# Additive thickness and grain-size terms in the yield stress of a film

## 1. Premises and conventions

**Film and grain.** The film fills $0<z<h$. The plane $z=0$ is its interface with the substrate and $z=h$ is its free surface. The unit normal is $\mathbf n=(0,0,1)$. One columnar grain is the block

$$0<x<\ell,\qquad 0<y<d,\qquad 0<z<h .$$

**Stress.** Before slip the grain carries a uniform equibiaxial stress of magnitude $\sigma>0$, taken as tensile. The free surface bears no traction.

**Slip system.** One slip system operates. Its plane has unit normal $\mathbf m$ and its Burgers vector is $\mathbf b=b\,\hat{\mathbf s}$, with $\hat{\mathbf s}\cdot\mathbf m=0$. Both angles are measured from the film normal:

$$\cos\phi=\mathbf m\cdot\mathbf n,\qquad \cos\lambda=\hat{\mathbf s}\cdot\mathbf n,\qquad 0<\phi<\pi/2,\quad \cos\lambda>0 .$$

The slip plane is thus inclined at $\phi$ to the film plane. Its trace on the film plane runs along $y$, so $d$ is the grain width along the trace and $\ell$ is the grain length along the horizontal dip direction.

**Barriers.** Dislocations cross neither the interface nor the grain boundaries. A loop that has swept the grain leaves a dislocation line wherever its slip plane meets one of these barriers. Where the plane meets the free surface, the loop leaves the crystal and no line remains. No energy is assigned to the surface step.

**Line energy.** Each remaining line costs an energy $W$ per length. This $W$ is the same at the interface and at the boundaries, and does not depend on $h$, $d$ or $\ell$.

**Yield criterion.** The yield stress $\sigma_y$ is the threshold above which a completed crossing on some plane of the system lowers the energy, that is, the work of the stress exceeds the energy of the lines left behind.

## 2. Resolved shear stress

The stress tensor is

$$\boldsymbol\sigma=\sigma(\mathbf I-\mathbf n\mathbf n^{T}) .$$

The traction on the slip plane is $\boldsymbol\sigma\mathbf m=\sigma(\mathbf m-\mathbf n\cos\phi)$. Its component along the slip direction is

$$\hat{\mathbf s}\cdot\boldsymbol\sigma\mathbf m=\sigma(\hat{\mathbf s}\cdot\mathbf m-\cos\phi\cos\lambda)=-\sigma\cos\phi\cos\lambda .$$

The sign fixes the sense of slip in which the stress does positive work. In that sense the driving shear stress is

$$\tau=\sigma\cos\phi\cos\lambda. \tag{1}$$

When a patch of area $A$ has slipped by $b$, the uniform stress has done the work $\tau bA$.

## 3. Area swept and line left behind

The steepest descending direction in the slip plane is

$$\mathbf e=(\cos\phi,\,0,\,-\sin\phi),$$

with $\mathbf m=(\sin\phi,0,\cos\phi)$ and $\mathbf e\cdot\mathbf m=0$. The slip plane cuts the grain in a rectangle. One side has length $d$ along $y$, the other has length $s$ along $\mathbf e$. Hence

$$A=sd .$$

Consider first a plane that runs from the free surface down to the interface inside the grain. It descends by $h=s\sin\phi$, so

$$s=\frac{h}{\sin\phi},\qquad A=\frac{hd}{\sin\phi}. \tag{2}$$

Its horizontal run is $s\cos\phi=h\cot\phi$. Such a plane fits into the grain if

$$\ell\ge h\cot\phi. \tag{3}$$

The four edges of the rectangle contribute as follows.

| Edge | Length of line left |
|---|---|
| free surface | $0$ |
| interface | $d$ |
| side boundary $y=0$ | $h/\sin\phi$ |
| side boundary $y=d$ | $h/\sin\phi$ |

The total length is

$$L=d+\frac{2h}{\sin\phi}. \tag{4}$$

## 4. Energy balance

The energy change of the completed crossing is

$$\Delta E=WL-\tau bA .$$

It vanishes at $\tau b=WL/A$. With (2) and (4),

$$\frac{L}{A}=\frac{d+2h/\sin\phi}{hd/\sin\phi}=\frac{\sin\phi}{h}+\frac{2}{d}. \tag{5}$$

The two terms add because the line lengths add. The interface line has length $d$ and the area is $sd$, so $d$ cancels and $1/s=\sin\phi/h$ remains. The two side lines have total length $2s$, so $s$ cancels and $2/d$ remains.

Inserting (1) gives

$$\boxed{\;\sigma_y=\frac{W}{b\cos\phi\cos\lambda}\left[\frac{\sin\phi}{h}+\frac{2}{d}\right],\qquad \ell\ge h\cot\phi\;} \tag{6}$$

provided that no parallel plane needs a lower stress. The next section proves this.

## 5. The plane with the lowest threshold

Take any plane parallel to the one above. Its cut with the grain is again a rectangle $d\times s$.

- The two sides leave the length $2s$.
- The lower edge lies on the interface or on the end boundary $x=\ell$, and leaves $d$.
- The upper edge lies on the free surface and leaves nothing, or lies on the end boundary $x=0$ and leaves $d$.

With $k=1$ for an upper edge on the free surface and $k=2$ otherwise,

$$\frac{L}{A}=\frac{kd+2s}{sd}=\frac{k}{s}+\frac{2}{d}. \tag{7}$$

The vertical drop cannot exceed $h$ and the horizontal run cannot exceed $\ell$. Therefore

$$s\le s_{\max}=\min\left(\frac{h}{\sin\phi},\ \frac{\ell}{\cos\phi}\right),\qquad \frac{L}{A}\ge\frac{1}{s_{\max}}+\frac{2}{d}. \tag{8}$$

**Long grain, $\ell\ge h\cot\phi$.** Here $s_{\max}=h/\sin\phi$. The plane from surface to interface has this $s$ and $k=1$, so it attains the bound. This proves (6).

**Short grain, $\ell<h\cot\phi$.** Here $s_{\max}=\ell/\cos\phi$. No plane connects surface and interface. Let the upper edge lie on the free surface at a distance $u$ from the boundary $x=0$, and let the lower edge lie on the boundary $x=\ell$. Then $k=1$ and $s=(\ell-u)/\cos\phi$. As $u\to0$, $L/A$ approaches the bound in (8). The threshold is

$$\sigma_y=\frac{W}{b\cos\phi\cos\lambda}\left[\frac{\cos\phi}{\ell}+\frac{2}{d}\right],\qquad \ell<h\cot\phi. \tag{9}$$

The thickness has dropped out, because the lower line now lies on a grain boundary instead of the interface. At $\ell=h\cot\phi$ one has $\cos\phi/\ell=\sin\phi/h$, and (6) and (9) agree.

## 6. Consequences

**Wide grain.** For $d\to\infty$ at fixed $h$, with (3) satisfied, the boundary term vanishes:

$$\sigma_y\to\frac{W\sin\phi}{b\,h\cos\phi\cos\lambda}.$$

This is the threshold for a dislocation that lays down a line at the interface alone.

**Plot against $1/h$.** At fixed $d$ and $W$, (6) is a straight line in $1/h$ with

$$\text{slope}=\frac{W\tan\phi}{b\cos\lambda},\qquad \text{intercept}=\frac{2W}{b\,d\cos\phi\cos\lambda}.$$

At finite $\ell$ the intercept is an extrapolation, since (3) requires $h\le\ell\tan\phi$.

**Equal terms.** The thickness and grain-size terms are equal at

$$h_*=\frac{d\sin\phi}{2}. \tag{10}$$

Their ratio, grain-size term over thickness term, is $2h/(d\sin\phi)=h/h_*$. For $h>h_*$ the grain-size term is the larger one.

**Energy along the path.** Let the loop start at $y=0$ and let its front, of length $s$, advance to $y=\eta$. Give the moving front the same energy $W$ per length. The line at $y=0$ and the front then cost $2Ws$, and the interface line costs $W\eta$:

$$G(\eta)=W(\eta+2s)-\tau b s\eta .$$

At the threshold $\tau b=W(1/s+2/d)$ this becomes

$$G(\eta)=2Ws\left(1-\frac{\eta}{d}\right). \tag{11}$$

The energy starts at $2Ws$ and falls linearly to zero at the far boundary. The yield criterion thus compares the end states. It does not describe how the initial energy $2Ws$ is supplied.

## 7. A value for the line energy

Equation (6) holds for any constant $W$. For a number, every remaining line is assigned the energy of a straight screw dislocation along $[110]$ in an infinite cubic crystal. This assignment is a model premise.

Take $X$ along $[001]$, $Y$ along $[1\bar10]$, and let the displacement $u(X,Y)$ point along $[110]$. Cubic elasticity gives the shear stresses

$$\sigma_{Xu}=A_1\frac{\partial u}{\partial X},\quad \sigma_{Yu}=A_2\frac{\partial u}{\partial Y},\qquad A_1=C_{44},\quad A_2=\frac{C_{11}-C_{12}}{2},$$

and all other stress components in these axes vanish. Equilibrium requires

$$A_1\frac{\partial^2u}{\partial X^2}+A_2\frac{\partial^2u}{\partial Y^2}=0 .$$

With $q=\sqrt{A_1/A_2}$, a solution is

$$u=\frac{b}{2\pi}\,\chi,\qquad \tan\chi=\frac{qY}{X},$$

where $\chi$ is continued smoothly around the line. One circuit raises $u$ by $b$, as a screw dislocation requires. The traction on a circle of polar angle $\theta$ is proportional to $\sin\theta\cos\theta/(\cos^2\theta+q^2\sin^2\theta)$. This is odd in $\theta$, so the line carries no net force.

The derivatives of $u$ give the energy density

$$w=\frac12\left[A_1\left(\frac{\partial u}{\partial X}\right)^2+A_2\left(\frac{\partial u}{\partial Y}\right)^2\right]=\frac{b^2A_1}{8\pi^2\,(X^2+q^2Y^2)} .$$

Integrate between circles of radius $r_0$ and $R$. The radial part gives $\ln(R/r_0)$. The angular part follows from $t=\tan\theta$ on each of four equal quarters:

$$\int_0^{2\pi}\frac{d\theta}{\cos^2\theta+q^2\sin^2\theta}=4\int_0^\infty\frac{dt}{1+q^2t^2}=\frac{2\pi}{q}.$$

Since $A_1/q=\sqrt{A_1A_2}$,

$$W=\frac{Kb^2}{4\pi}\ln\frac{R}{r_0},\qquad K=\sqrt{C_{44}\,\frac{C_{11}-C_{12}}{2}}. \tag{12}$$

The radii $r_0$ and $R$ are held fixed when $h$, $d$ or $\ell$ changes, so $W$ is constant as Section 1 demands.

## 8. Numerical illustration: nickel film

**Data.** The film has $h=$ 1000 nm and the grain has $d=$ 200 nm. The room-temperature elastic constants of fcc Ni, compiled by D. N. Blaschke, are $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa.

Assumed model parameters are $b=$ 0.25 nm, $r_0=b$, $R=$ 100 nm and a grain length $\ell=$ 400 nm along the dip direction. The film normal is assumed to be $[111]$, and the operating system is assumed to be $(\bar111)[110]$. The resulting stresses belong to this model.

**Geometry.** The scalar products of the unit vectors are

$$\cos\phi=\frac{-1+1+1}{3}=\frac13,\qquad \sin\phi=\frac{2\sqrt2}{3},\qquad \cos\lambda=\frac{1+1}{\sqrt3\sqrt2}=\sqrt{\frac23}.$$

Thus $\phi=$ 70.5° and $\cos\phi\cos\lambda=$ 0.272. The horizontal run of the slip plane is $h\cot\phi=$ 354 nm. This is less than $\ell$, so (3) is satisfied and (6) applies.

**Line energy.** Equation (12) gives $K=$ 76.1 GPa and $W=$ 2.27 × 10⁻⁹ J/m. The common factor in (6) is

$W/(b\cos\phi\cos\lambda)=$ 33.3 N/m.

**Yield stress.** The two terms and their sum are:

| Contribution | Inverse length (1/m) | Stress (MPa) |
|---|---|---|
| thickness, $\sin\phi/h$ | 9.43 × 10⁵ | 31.4 |
| grain size, $2/d$ | 1.00 × 10⁷ | 333 |
| sum | 1.09 × 10⁷ | 365 |

The model grain yields at $\sigma_y=$ 365 MPa. The terms would be equal at $h_*=$ 94.3 nm. The film is thicker than this, so the grain-size term is the larger one, by the factor 10.6.

The sum of the two terms in (6) is plotted against the film thickness $h$, with the grain width $d=$ 200 nm, the grain length $\ell=$ 400 nm and the line energy $W$ held fixed. The thickness term falls as $1/h$ and crosses the constant grain-size term at $h_*$. In thicker films, the yield stress flattens towards the grain-size term but stays above it.

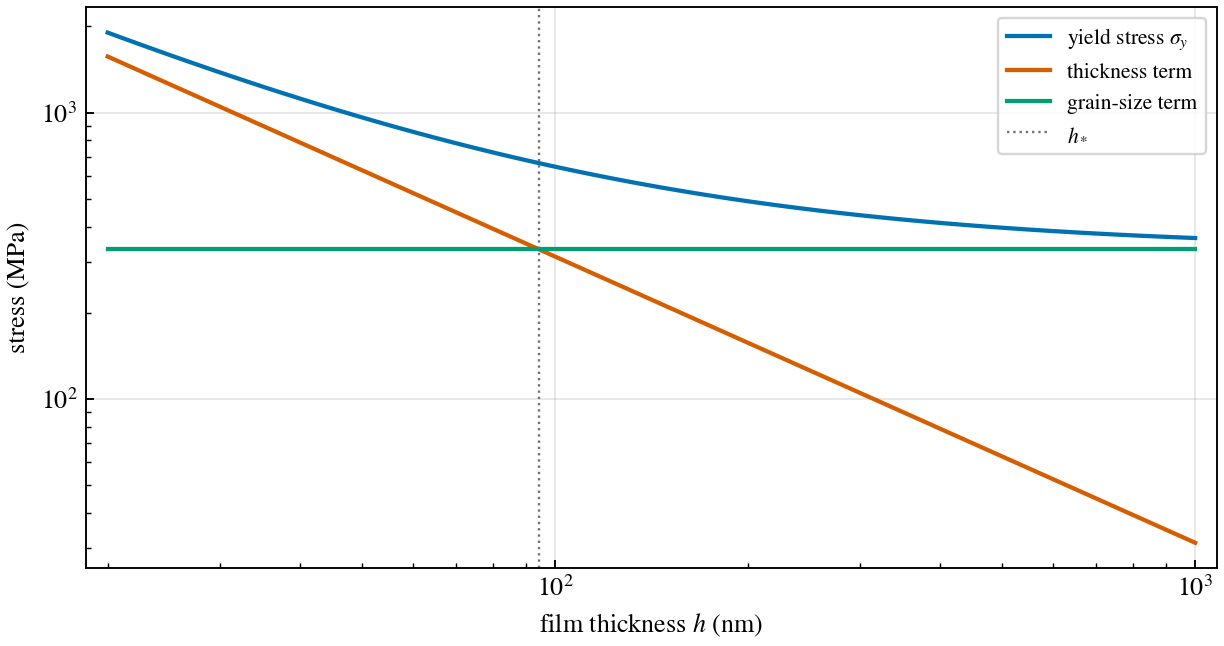

**Energy check.** The line left behind has length $L=$ 2320 nm and energy $WL=$ 5.26 × 10⁻¹⁵ J. The work $\tau bA$ at $\sigma_y$ is 5.26 × 10⁻¹⁵ J, which balances it.

**Role of the grain length.** If the same column had a square section, $\ell=d=$ 200 nm, its length would be less than $h\cot\phi$. Equation (9) would then apply and give 389 MPa. The additive thickness term in the table therefore belongs to the grain that is long enough along the dip direction for its slip plane to join the free surface to the interface.